## Conductivity minimum of Mg-doped BaTiO₃: a wrong attempt, mended

My first extraction of $K_i$ below is **wrong**: it assigns the whole conductivity minimum to electrons and holes.

### Premises

I take dilute defects in equilibrium with oxygen at $T$ = 1200 K, with $P=p_{\mathrm{O_2}}/(1\ \mathrm{atm})$ and mobilities independent of $P$. Electrons, holes and doubly charged oxygen vacancies obey

$$K_i=np,\qquad K_R=[V_O]\,n^2P^{1/2}.$$

Ionised, unassociated acceptors of charge density $-eA$ fix $[V_O]=A/2$ when $n,p\ll A$. For singly charged acceptors $A$ is their density. I assume doubly charged Mg on Ti sites, so $A=2[\mathrm{Mg}]$. I substitute 0.2 % of these sites, one site per cell of volume $a^2c$, using $a$ = 3.994 Å and $c$ = 4.034 Å unchanged (compiled 300 K values, Wikipedia). Then $A$ = 6.22 × 10¹⁹ cm⁻³.

The following parameters are assumed, so all results are the model's:

- mobilities $\mu_n$ = 0.2 and $\mu_p$ = 0.1 cm²/(V s)
- vacancy diffusivity $D$ = 10⁻⁵ cm²/s
- $K_i$ = 5 × 10³² cm⁻⁶ and $K_R$ = 2 × 10⁴⁹ cm⁻⁹

The model supplies two readings of total conductivity: the minimum $\sigma_{\min}$ = 0.294 S/m at $P_0$ = 6.63 × 10⁻⁶, and $\sigma_1$ = 0.704 S/m at $10^4P_0$. Between them $n$ and $p$ reach at most 0.51 % of $A$. Knowing the mobilities, I try to recover $K_i$.

### The wrong attempt

Mass action gives $n=(2K_R/A)^{1/2}P^{-1/4}$ and $p=K_i/n$. The two terms of $\sigma_{\rm el}=e\mu_nn+e\mu_pp$ have a constant product, so their sum is least when they are equal, at $n^2=K_i\mu_p/\mu_n$. The minimum and its position are

$$\sigma_0=2e\sqrt{\mu_n\mu_pK_i},\qquad P_0=\left[\frac{2K_R\mu_n}{AK_i\mu_p}\right]^2.\tag{1}$$

With $x=\tfrac14\ln(P/P_0)$ the terms are $\tfrac12\sigma_0\exp(\mp x)$, hence

$$\sigma_{\rm el}=\sigma_0\cosh x.\tag{2}$$

I identify the readings with this curve,

$$\sigma=\sigma_{\rm el},\qquad\sigma_{\min}=\sigma_0\qquad\textbf{(wrong)},\tag{3}$$

and obtain the wrong answer $K_i^{\rm app}=\sigma_{\min}^2/(4e^2\mu_n\mu_p)$ = 4.21 × 10³³ cm⁻⁶.

### The symptom

Equations (2) and (3) predict $\sigma_1/\sigma_{\min}=\cosh(\ln10)$ = 5.05. The readings give 2.40. The valley is too flat, and adjusting equilibrium constants or mobilities cannot help, because the predicted ratio contains none of them.

### The faulty line

Line (3) omits the vacancies, which carry charge $2e$. With the Nernst–Einstein mobility $\mu_V=2eD/(k_BT)$ they contribute

$$\sigma_{\rm ion}=2e[V_O]\mu_V=\frac{2e^2AD}{k_BT},$$

which is 0.193 S/m, independent of $P$. Their mobility is lower than the electrons' by a factor of 1030, but at $P_0$ they outnumber the electrons by a factor of 1970.

### The mended derivation

The total conductivity is

$$\sigma=\sigma_{\rm ion}+\sigma_0\cosh x.$$

The constant leaves the minimum at $P_0$ and lifts it to $\sigma_{\min}=\sigma_{\rm ion}+\sigma_0$. Equation (1) stands for the electronic part. Subtracting the readings removes the constant:

$$\sigma_0=\frac{\sigma_1-\sigma_{\min}}{\cosh(\ln10)-1}.$$

This gives $\sigma_0$ = 0.101 S/m and $K_i=\sigma_0^2/(4e^2\mu_n\mu_p)$ = 5.00 × 10³² cm⁻⁶, the value I put in.

The oxygen pressure $P$ is varied in the plot of conductivity, on logarithmic axes, with $T$ = 1200 K and the Mg content of 0.2 % held fixed. The constant $\sigma_{\rm ion}$ = 0.193 S/m lifts and flattens the electronic valley without moving its minimum, and the total passes through both readings. My wrong curve $\sigma_{\min}\cosh x$ keeps the steeper shape of the electronic part, so it meets the reading at $P_0$ but predicts 1.48 S/m where $\sigma_1$ is only 0.704 S/m.

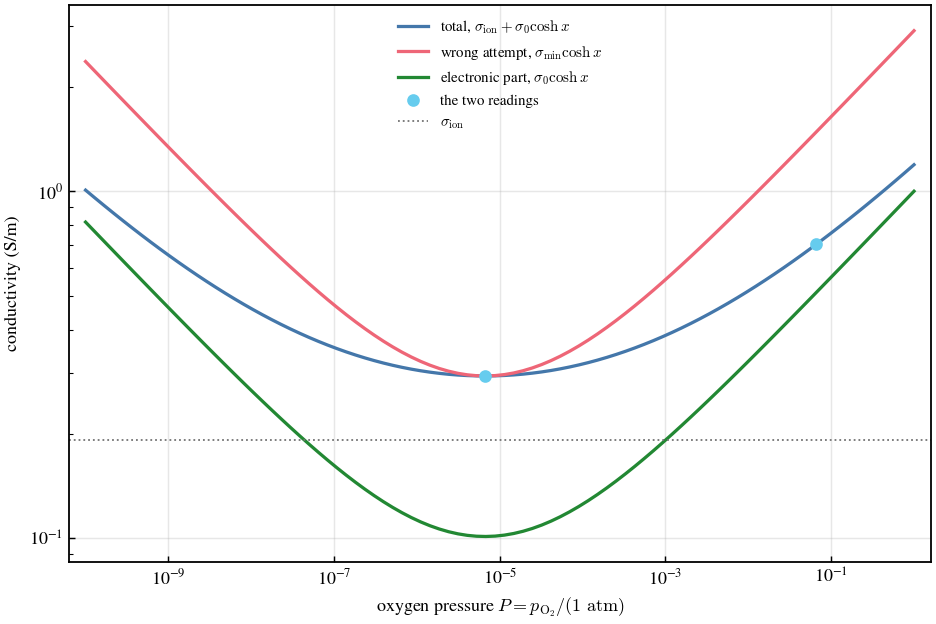

### Size of the error

With $r=\sigma_{\rm ion}/\sigma_0$ = 1.90, I overestimated the electronic minimum by the factor $1+r$ = 2.90, and $K_i$ by

$K_i^{\rm app}/K_i=(1+r)^2$ = **8.42**.

A reduction constant inferred from (1), $K_R=AK_i\mu_pP_0^{1/2}/(2\mu_n)$, inherits the same factor. Since $r\propto A$, doubling the Mg content raises it to $(1+2r)^2$ = 23.1. That is a second symptom: my apparent equilibrium constant depends on the doping.